\paragraph{Which $m$, and which equation.}
Let $l\ge0$ be an integer, $N=l(l+1)$, $0<m<1$ and $\bar m=1-m$. The number $m$ is the parameter of the Jacobi functions, the square of their modulus, and the complete elliptic integrals are $K=K(m)$ and $\bar K=K(\bar m)$. Write $s=\mathrm{sn}(x|m)$, $c=\mathrm{cn}(x|m)$, $d=\mathrm{dn}(x|m)$. With a prime for $d/dx$,
\begin{equation}\label{jac}
s'=cd,\quad c'=-sd,\quad d'=-msc,\quad s^2+c^2=1,\quad d^2+ms^2=1 .
\end{equation}
Let $T$ be twice $K$. A shift of $x$ by $T$ reverses $s$ and $c$ and leaves $d$ unchanged. The potential in the Lam\'e equation
\begin{equation}\label{lame}
-\psi''+V\psi=\lambda\psi,\qquad V=Nms^2,
\end{equation}
therefore has period $T$. We shall show that it has $2l+1$ simple band edges, that their solutions are polynomials in $s,c,d$, and that a linear map takes these edges into the $J=l$ levels of a rigid asymmetric top.

\paragraph{What ``simple band edge'' means.}
Let $\theta$ and $\phi$ solve \eqref{lame} with $\theta(0)=\phi'(0)=1$ and $\theta'(0)=\phi(0)=0$. Their values and slopes at $x=T$ are entire functions of $\lambda$, and so is the discriminant
\begin{equation}
\Delta(\lambda)=\theta(T)+\phi'(T).
\end{equation}
By Floquet's theorem the multipliers over one period are the roots of $\rho^2-\Delta\rho+1=0$, and the bands consist of the real $\lambda$ with $\Delta^2\le4$. We use the oscillation theorem for Hill's equation with a real, continuous, periodic potential: the zeros of $\Delta^2-4$ are real and of order one or two. At a zero of order one, the solutions with $\psi(x+T)=\pm\psi(x)$ form a one-dimensional space and a band ends; this is a simple edge. At a zero of order two, every solution has that property and two bands touch. The task is thus to find the zeros of odd order.

\paragraph{Why a top can be treated on a sphere.}
Take a free rigid body without spin, with principal moments $I_a<I_b<I_c$. Divide its energy by Planck's constant $h$ and measure angular momentum in units of $\hbar$:
\begin{equation}\label{top}
H=AJ_a^2+BJ_b^2+CJ_c^2,\qquad
(A,B,C)=\frac{h}{8\pi^2}\Bigl(\frac1{I_a},\frac1{I_b},\frac1{I_c}\Bigr).
\end{equation}
The body-fixed components obey $[J_a,J_b]=-iJ_c$ and its cyclic images. For $J=l$ and a fixed projection on a space axis they act irreducibly on $2l+1$ states. The operators $-J_a,-J_b,-J_c$ obey the ordinary commutation rules, and the irreducible representation of that dimension is unique up to unitary equivalence. We may therefore replace them by the components of $\mathbf L=-i\,\mathbf n\times\nabla$, acting on homogeneous harmonic polynomials of degree $l$ in $\mathbf n=(X,Y,Z)$, restricted to the unit sphere. Here $X,Y,Z$ belong to the axes $a,b,c$. The minus sign drops out because $H$ is quadratic. Each level found below occurs once for each of the $2l+1$ space-fixed projections, and this repetition is not counted further.

\paragraph{Where $m$ comes from.}
Eliminating $L_c^2$ by means of $L^2=L_a^2+L_b^2+L_c^2$ gives
\begin{equation}\label{Lam}
H=CL^2+(A-C)\Lambda,\qquad \Lambda=L_a^2+mL_b^2,\qquad m=\frac{B-C}{A-C}.
\end{equation}
The ordering $A>B>C$ is the condition $0<m<1$. Since $L^2=N$ on our polynomials, an eigenvalue $\lambda$ of $\Lambda$ gives the level $CN+(A-C)\lambda$.

The operator $\Lambda$ is real and Hermitian. Reversing one of $X,Y,Z$ changes at most the sign of each $L_i$, so $\Lambda$ commutes with the three reflections. It thus has a basis of $2l+1$ real eigenfunctions of the form
\begin{equation}\label{class}
f=X^\alpha Y^\beta Z^\gamma\,P(X^2,Y^2,Z^2),\qquad \alpha,\beta,\gamma\in\{0,1\},
\end{equation}
where $P$ is a homogeneous polynomial of degree $(l-\alpha-\beta-\gamma)/2$.

\paragraph{``Introduce sphero-conal coordinates.''}
Let $\bar s,\bar c,\bar d$ be the Jacobi functions of a second variable $y$ with parameter $\bar m$, and put
\begin{equation}\label{coord}
X=d\,\bar s,\qquad Y=c\,\bar c,\qquad Z=s\,\bar d .
\end{equation}
This point lies on the unit sphere, because
\begin{equation}
(1-ms^2)\bar s^2+(1-s^2)(1-\bar s^2)+s^2(1-\bar m\bar s^2)=1 .
\end{equation}
With subscripts $x,y$ for partial derivatives, \eqref{jac} gives the tangent vectors
\begin{equation}\label{tang}
\mathbf n_x=(-msc\,\bar s,\;-sd\,\bar c,\;cd\,\bar d),\qquad
\mathbf n_y=(d\,\bar c\bar d,\;-c\,\bar s\bar d,\;-\bar m s\,\bar s\bar c).
\end{equation}
Their scalar product is $scd\,\bar s\bar c\bar d\,(-m+1-\bar m)=0$. In $|\mathbf n_x|^2$, express $\bar c^2$ and $\bar d^2$ through $\bar s^2$. The part free of $\bar s^2$ is $s^2d^2+c^2d^2=1-ms^2$, and the coefficient of $\bar s^2$ is $m^2s^2c^2-s^2d^2-\bar mc^2d^2=-\bar m$. Hence $|\mathbf n_x|^2=w$, where
\begin{equation}\label{w}
w=\bar d^2-ms^2=mc^2+\bar m\bar c^2=mc^2\bar s^2+d^2\bar c^2 .
\end{equation}
Exchanging $(x,m)$ with $(y,\bar m)$ exchanges $X$ with $Z$ and leaves $w$ unchanged, so $|\mathbf n_y|^2=w$ too. The metric is $w(dx^2+dy^2)$ and the area element is $d\Omega=w\,dx\,dy$. Away from the isolated points $c=\bar c=0$, where $w$ vanishes, $x$ and $y$ are coordinates on a patch of the sphere.

\paragraph{``Transforming the operators gives\dots''}
An integration by parts reduces this step to first derivatives. Let $f$ be smooth and let $g$ be a real test function supported inside a patch. Each component of $\mathbf n\times\nabla$ generates a rotation and is antisymmetric under integration over the sphere. With $G=\mathrm{diag}(1,m,0)$ it follows that
\begin{equation}\label{form}
\int g\,\Lambda f\,d\Omega=\int(\mathbf n\times\nabla g)\cdot G\,(\mathbf n\times\nabla f)\,d\Omega .
\end{equation}
The surface gradient is $(f_x\mathbf n_x+f_y\mathbf n_y)/w$. The cross product with $\mathbf n$ turns a tangent vector through a right angle, so
\begin{equation}
\mathbf n\times\nabla f=\pm\,(f_x\mathbf n_y-f_y\mathbf n_x)/w .
\end{equation}
The sign is set by the orientation of the patch and cancels in \eqref{form}. From \eqref{tang} and the last form of $w$ in \eqref{w},
\begin{equation}
\mathbf n_x\cdot G\mathbf n_x=ms^2w,\qquad
\mathbf n_y\cdot G\mathbf n_y=\bar d^2w,\qquad
\mathbf n_x\cdot G\mathbf n_y=0 .
\end{equation}
The last product vanishes because its two terms, $-m\,scd\,\bar s\bar c\bar d$ and $+m\,scd\,\bar s\bar c\bar d$, cancel. The first $m$ comes from the coordinates and the second from $G$: this is the step at which the parameter of the Jacobi functions has to equal the ratio in \eqref{Lam}.

The right side of \eqref{form} is now $\int(\bar d^2g_xf_x+ms^2g_yf_y)\,dx\,dy$. Integrate by parts, noting that $\bar d$ does not depend on $x$ and $s$ does not depend on $y$. As $g$ is arbitrary, we obtain $\Lambda$, and the same steps with the unit matrix for $G$ give $L^2$:
\begin{equation}\label{ops}
\Lambda=-\frac{\bar d^2\partial_x^2+ms^2\partial_y^2}{w},\qquad
L^2=-\frac{\partial_x^2+\partial_y^2}{w}.
\end{equation}

\paragraph{``The variables separate.''}
No product form has to be assumed. Since $w=\bar d^2-ms^2$, the two relations \eqref{ops} can be solved for the second derivatives:
\begin{equation}
-\partial_x^2=\Lambda-ms^2L^2,\qquad -\partial_y^2=\bar d^2L^2-\Lambda .
\end{equation}
An eigenfunction \eqref{class} with eigenvalue $\lambda$ therefore satisfies
\begin{equation}\label{sep}
-f_{xx}+Nms^2f=\lambda f,\qquad -f_{yy}+N\bar m\bar s^2f=(N-\lambda)f .
\end{equation}
By continuity these equations hold for all real $x$ and $y$, including the points with $w=0$. The first is \eqref{lame}. A nonzero homogeneous polynomial cannot vanish on a whole patch, so we can fix $y$ at a value for which $f$ is not identically zero in $x$. By \eqref{coord} the result is a solution
\begin{equation}\label{E}
E(x)=d^\alpha c^\beta s^\gamma\,p(s^2),\qquad E(x+T)=(-1)^{\beta+\gamma}E(x),
\end{equation}
with $p$ a polynomial. Before $c^2$ and $d^2$ are eliminated, $E$ is homogeneous of degree $l$ in $s,c,d$. We call a nonzero solution of \eqref{lame} with this property a Lam\'e polynomial.

\paragraph{Why no two of the eigenvalues coincide.}
Continue $x$ into the complex plane and use the shift formulas
\begin{equation}
\begin{gathered}
\mathrm{sn}(i\bar K+z)=\frac{1}{\sqrt m\,\mathrm{sn}\,z},\qquad
\mathrm{cn}(i\bar K+z)=\frac{-i\,\mathrm{dn}\,z}{\sqrt m\,\mathrm{sn}\,z},\\
\mathrm{dn}(i\bar K+z)=\frac{-i\,\mathrm{cn}\,z}{\mathrm{sn}\,z},
\end{gathered}
\end{equation}
all with parameter $m$. The three functions are odd in $z$, so every Lam\'e polynomial has parity $(-1)^l$ in $z$. The Wronskian of two of them is then odd in $z$. If they share the same $\lambda$, it is also constant, because \eqref{lame} has no first-derivative term. An odd constant is zero, so the two are proportional.

For every $y$, then, $f$ is a multiple of one and the same $E(x)$, which means $f=E(x)\bar E(y)$. By the second equation of \eqref{sep}, $\bar E$ is a Lam\'e polynomial for $\bar m$ and $N-\lambda$, and it is likewise unique up to a factor. Two eigenfunctions of $\Lambda$ with the same eigenvalue are thus proportional on a patch, and hence as polynomials. The eigenvalues can be ordered strictly:
\begin{equation}
\lambda_0<\lambda_1<\dots<\lambda_{2l}.
\end{equation}

\paragraph{A polynomial that collects them.}
Equation \eqref{E} makes each $\lambda_j$ a zero of $\Delta^2-4$. To settle the order of these zeros and of all the others, consider the product $R=\psi_1\psi_2$ of two solutions of \eqref{lame} at the same $\lambda$. It satisfies $R''=2(V-\lambda)R+2\psi_1'\psi_2'$. One more differentiation gives
\begin{equation}\label{third}
R'''-4(V-\lambda)R'-2RV'=0 .
\end{equation}
For any solution of \eqref{third} the quantity
\begin{equation}\label{Q}
Q=R'^2-2RR''+4(V-\lambda)R^2
\end{equation}
is independent of $x$, since its derivative is $-2R$ times the left side of \eqref{third}. For a product, inserting $R'$ and $R''$ gives $Q=(\psi_1\psi_2'-\psi_1'\psi_2)^2$, the squared Wronskian.

Now put $u=s^2$. By \eqref{jac}, $u'^2=4u(1-u)(1-mu)$ and $u''=2-4(1+m)u+6mu^2$, so that
\begin{equation}\label{power}
(u^k)''=2k(2k-1)u^{k-1}-4k^2(1+m)u^k+2k(2k+1)m\,u^{k+1}.
\end{equation}
Insert $R=\sum_k r_ku^k$ into \eqref{third}, divide by $2u'$ and collect the coefficient of $u^k$:
\begin{equation}\label{rec}
\begin{split}
(2k+1)m\,[N-k(k+1)]\,r_k={}&2(k+1)\,[\lambda-(k+1)^2(1+m)]\,r_{k+1}\\
&+(k+1)(k+2)(2k+3)\,r_{k+2}.
\end{split}
\end{equation}
For a polynomial of degree $n$, the equation with $k=n$ requires $n(n+1)=N$, that is, $n=l$. Set $r_l=1$. For $k<l$ the bracket on the left is positive, so \eqref{rec} fixes $r_{l-1},\dots,r_0$ in turn, and $r_k$ is a polynomial of degree $l-k$ in $\lambda$. From here on $R$ denotes this solution. It exists for every $\lambda$, has period $T$, and every solution of \eqref{third} that is polynomial in $u$ is a multiple of it.

At $x=0$ we have $V=0$, $R=r_0$, $R'=0$ and $R''=2r_1$. Therefore
\begin{equation}\label{Qpoly}
Q(\lambda)=-4r_0\,(r_1+\lambda r_0),
\end{equation}
a polynomial of degree $2l+1$ in $\lambda$. At $\lambda=\lambda_j$ the square $E^2$ solves \eqref{third} and, by \eqref{E}, is a polynomial in $u$. So $R$ is a multiple of $E^2$, and $Q(\lambda_j)=0$ because the Wronskian of $E$ with itself vanishes. The $2l+1$ distinct numbers $\lambda_j$ exhaust the degree of $Q$. They are all of its zeros, and each has order one.

\paragraph{Why these edges are simple and all other gaps are closed.}
Take $\lambda<0$. Then $V-\lambda>0$, and a solution is convex wherever it is positive. This gives $\theta(T)>1$, $\phi'(T)>1$ and $\phi(T)>0$, and hence $\Delta>2$. There are two Floquet solutions $\psi_\pm$, with multipliers $\rho^{\pm1}$ and $\rho>1$. Neither vanishes at $x=0$, for it would then be a multiple of $\phi$ and force $\phi(T)=0$. Normalise them to $\psi_\pm(0)=1$. The condition $\psi_\pm(T)=\rho^{\pm1}$ gives
\begin{equation}
\psi_\pm=\theta+\frac{\rho^{\pm1}-\theta(T)}{\phi(T)}\,\phi .
\end{equation}
Their squared Wronskian is $(\rho-\rho^{-1})^2/\phi(T)^2=(\Delta^2-4)/\phi(T)^2$.

The products $\psi_+^2$, $\psi_+\psi_-$ and $\psi_-^2$ form a basis of solutions of \eqref{third}, with multipliers $\rho^2$, $1$ and $\rho^{-2}$. The periodic solution $R$ must therefore be $r_0\psi_+\psi_-$. Its value of $Q$ is $r_0^2$ times the squared Wronskian:
\begin{equation}\label{key}
r_0(\lambda)^2\,\bigl[\Delta(\lambda)^2-4\bigr]=Q(\lambda)\,\phi(T)^2 .
\end{equation}
Both sides are entire in $\lambda$, so the identity extends from $\lambda<0$ to all $\lambda$. The two squared factors are not identically zero, and their zeros have even order. Thus $\Delta^2-4$ has a zero of odd order if and only if $Q$ has one. By the oscillation theorem the $\lambda_j$ are simple edges, and at every other zero two bands touch. Since $\Delta^2-4$ is positive for $\lambda<0$ and changes sign at each $\lambda_j$, the spectrum is
\begin{equation}
[\lambda_0,\lambda_1]\cup[\lambda_2,\lambda_3]\cup\dots\cup[\lambda_{2l},\infty),
\end{equation}
with $l$ open gaps of finite width. For a free rigid top with $A>B>C$, the $J=l$ levels are the images of these $2l+1$ edges:
\begin{equation}\label{result}
\nu_j=C\,l(l+1)+(A-C)\,\lambda_j(m),\qquad m=\frac{B-C}{A-C}.
\end{equation}

\paragraph{``Or the complementary parameter.''}
The operator $L^2-\Lambda=L_c^2+\bar mL_b^2$ is $\Lambda$ with $\bar m$ in place of $m$ and the axes $a$ and $c$ exchanged. Its eigenvalues $N-\lambda_j(m)$ are therefore the edges for $\bar m$, in reverse order:
\begin{equation}\label{comp}
\begin{gathered}
\lambda_j(m)+\lambda_{2l-j}(\bar m)=N,\qquad \bar m=\frac{A-B}{A-C},\\
\nu_j=AN-(A-C)\,\lambda_{2l-j}(\bar m).
\end{gathered}
\end{equation}
The parameter $m$ thus counts levels upward from $CN$, and $\bar m$ counts them downward from $AN$.

\paragraph{Where the labels $J_{K_aK_c}$ come from.}
As $m\to0$, $\Lambda$ tends to $L_a^2$, with eigenvalues $K_a^2=0,1,1,4,4,\dots$ As $m\to1$, it tends to $N-L_c^2$, with eigenvalues $N-K_c^2$. The eigenvalues are continuous in $m$ and do not cross in between, so level $j$ has $K_a=\lceil j/2\rceil$ and $K_c=l-\lfloor j/2\rfloor$. The $k$th open gap, from $\lambda_{2k-1}$ to $\lambda_{2k}$, is consequently the splitting of the pair with $K_a=k$, divided by $A-C$.

\paragraph{The cases $l=1$ and $l=2$ written out.}
A function that varies as the cosine or sine of $k$ times the azimuth about axis $i$ is an eigenfunction of $L_i^2$ with eigenvalue $k^2$. For $l=1$ this gives $\Lambda=m,\,1,\,1+m$ on $X,\,Y,\,Z$. The Lam\'e polynomials are $d,\,c,\,s$, and the levels $1_{01},\,1_{11},\,1_{10}$ lie at $B+C,\ A+C,\ A+B$.

For $l=2$, the pair $(L_a^2,L_b^2)$ takes the values $(1,1)$ on $XY$, $(1,4)$ on $XZ$ and $(4,1)$ on $YZ$, which gives three eigenvalues. The remaining two have $\alpha=\beta=\gamma=0$ and $E=p_0+p_1u$. On inserting this into \eqref{lame} and using \eqref{power}, the terms in $u^2$ cancel and leave
\begin{equation}
-2p_1=\lambda p_0,\qquad 6mp_0+4(1+m)p_1=\lambda p_1 .
\end{equation}
A nonzero solution requires $\lambda^2-4(1+m)\lambda+12m=0$. With $\delta=\sqrt{1-m+m^2}$, the five edges and their levels are
\begin{equation}\label{five}
\begin{array}{c|c|c|c|c}
j & J_{K_aK_c} & E & \lambda_j & \nu_j\\ \hline
0 & 2_{02} & 1-\lambda_0s^2/2 & 2(1+m)-2\delta & 2(A+B+C)-2(A-C)\delta\\
1 & 2_{12} & cd & 1+m & A+B+4\cdot C\\
2 & 2_{11} & sd & 1+4m & A+4\cdot B+C\\
3 & 2_{21} & sc & 4+m & 4\cdot A+B+C\\
4 & 2_{20} & 1-\lambda_4s^2/2 & 2(1+m)+2\delta & 2(A+B+C)+2(A-C)\delta
\end{array}
\end{equation}
The order follows from $0<m<1$ together with $4\delta^2-(1+m)^2=3\bar m^2>0$ and $4\delta^2-(2-m)^2=3m^2>0$. The recurrence \eqref{rec} yields $r_1=(\lambda-4-4m)/(3m)$ and $r_0=(\lambda-1-4m)(\lambda-4-m)/(9m^2)$, so that \eqref{Qpoly} has the same five zeros:
\begin{equation}
Q=-\frac{4}{81m^4}(\lambda-1-m)(\lambda-1-4m)(\lambda-4-m)\bigl[\lambda^2-4(1+m)\lambda+12m\bigr].
\end{equation}

\paragraph{Microwave lines of a model molecule.}
As a model of a molecule in an etching plasma, take a rigid, bent SiF$_2$ unit of three point masses, with given masses $M_{\rm Si}=28$ amu and $M_{\rm F}=19$ amu. Assume a bond length $b_0=1.6$ \AA, a bond angle $\chi=100^\circ$ and an electric dipole along the bisector of that angle. Spins are left out. All numbers below belong to this model.

The centre of mass lies on the bisector. The moments about the in-plane axis perpendicular to the bisector, about the bisector and about the normal to the plane are
\begin{equation}
\begin{gathered}
I_a=\frac{2M_{\rm F}M_{\rm Si}}{2M_{\rm F}+M_{\rm Si}}\,b_0^2\cos^2\frac\chi2,\qquad
I_b=2M_{\rm F}b_0^2\sin^2\frac\chi2,\\
I_c=I_a+I_b .
\end{gathered}
\end{equation}
Equation \eqref{top} gives $A=29.638$ GHz, $B=8.853$ GHz and $C=6.817$ GHz, so the bisector is indeed the $b$ axis. Then $m=0.0892$ and $\delta=0.9585$, and \eqref{five} becomes
\begin{equation}
\begin{array}{c|c|c}
J_{K_aK_c} & \lambda_j & \nu_j\ (\mathrm{GHz})\\ \hline
2_{02} & 0.2614 & 46.87\\
2_{12} & 1.0892 & 65.76\\
2_{11} & 1.3569 & 71.87\\
2_{21} & 4.0892 & 134.22\\
2_{20} & 4.0955 & 134.36
\end{array}
\end{equation}
The two open gaps of the potential $6m\,\mathrm{sn}^2x$ appear as splittings of $6.11$ GHz for $K_a=1$ and $0.142$ GHz for $K_a=2$.

The five edges for $l=2$ never cross in $0<m<1$, but they pair up differently at the two ends, by $K_a$ as $m\to0$ and by $K_c$ as $m\to1$. The figure shows the $\lambda_j$ of \eqref{five} against $m$, each labelled by its level $J_{K_aK_c}$. The model molecule, with $m=0.0892$, lies near the left end, where the gap between $2_{12}$ and $2_{11}$ is already clearly open while that between $2_{21}$ and $2_{20}$ is still too narrow to see.

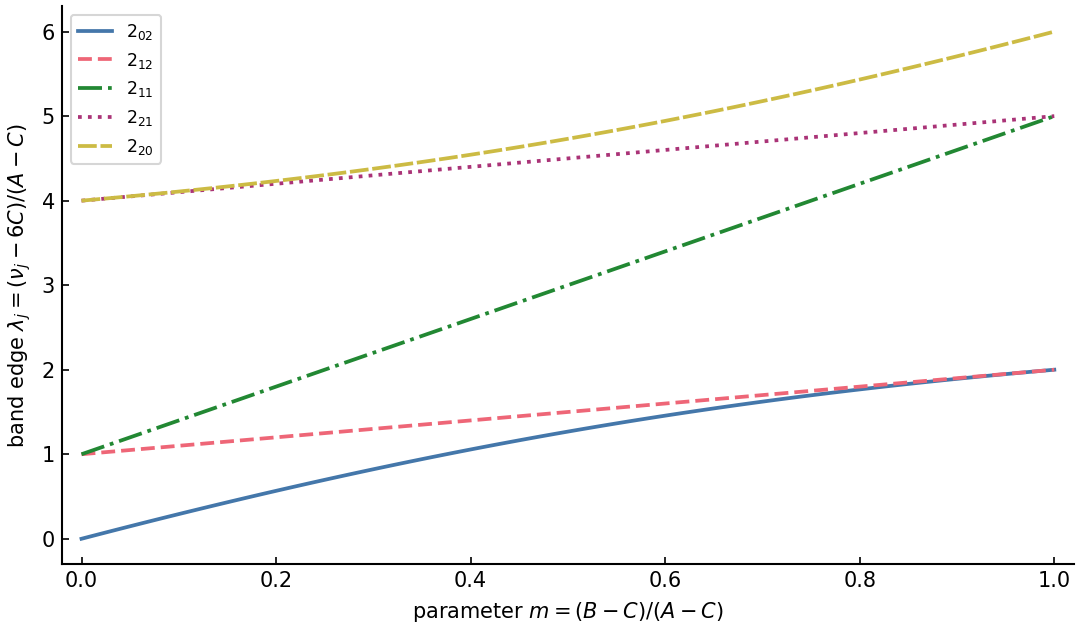

A half-turn of the body about $a$ multiplies a state \eqref{class} by $(-1)^{\beta+\gamma}$, and a half-turn about $c$ multiplies it by $(-1)^{\alpha+\beta}$. Either half-turn reverses a dipole along $b$, so an electric-dipole matrix element vanishes unless both signs differ between the two states. By \eqref{E} the first sign is the multiplier over $T$, so each line joins a periodic edge to an antiperiodic one. Among transitions with $\Delta J=0$ and $J\le2$, the rule leaves four:
\begin{equation}
\begin{aligned}
1_{10}\leftarrow1_{01}:&\quad F_1=A-C=22.82\ \mathrm{GHz},\\
2_{11}\leftarrow2_{02}:&\quad F_2=(A-C)(2\delta+2m-1)=25.00\ \mathrm{GHz},\\
2_{20}\leftarrow2_{11}:&\quad F_3=(A-C)(2\delta-2m+1)=62.50\ \mathrm{GHz},\\
2_{21}\leftarrow2_{12}:&\quad F_4=3(A-C)=68.46\ \mathrm{GHz}.
\end{aligned}
\end{equation}
The square root cancels in $F_3-F_2$, so three line frequencies determine the parameter of the elliptic functions:
\begin{equation}
m=\frac12-\frac{F_3-F_2}{4F_1}=0.0892.
\end{equation}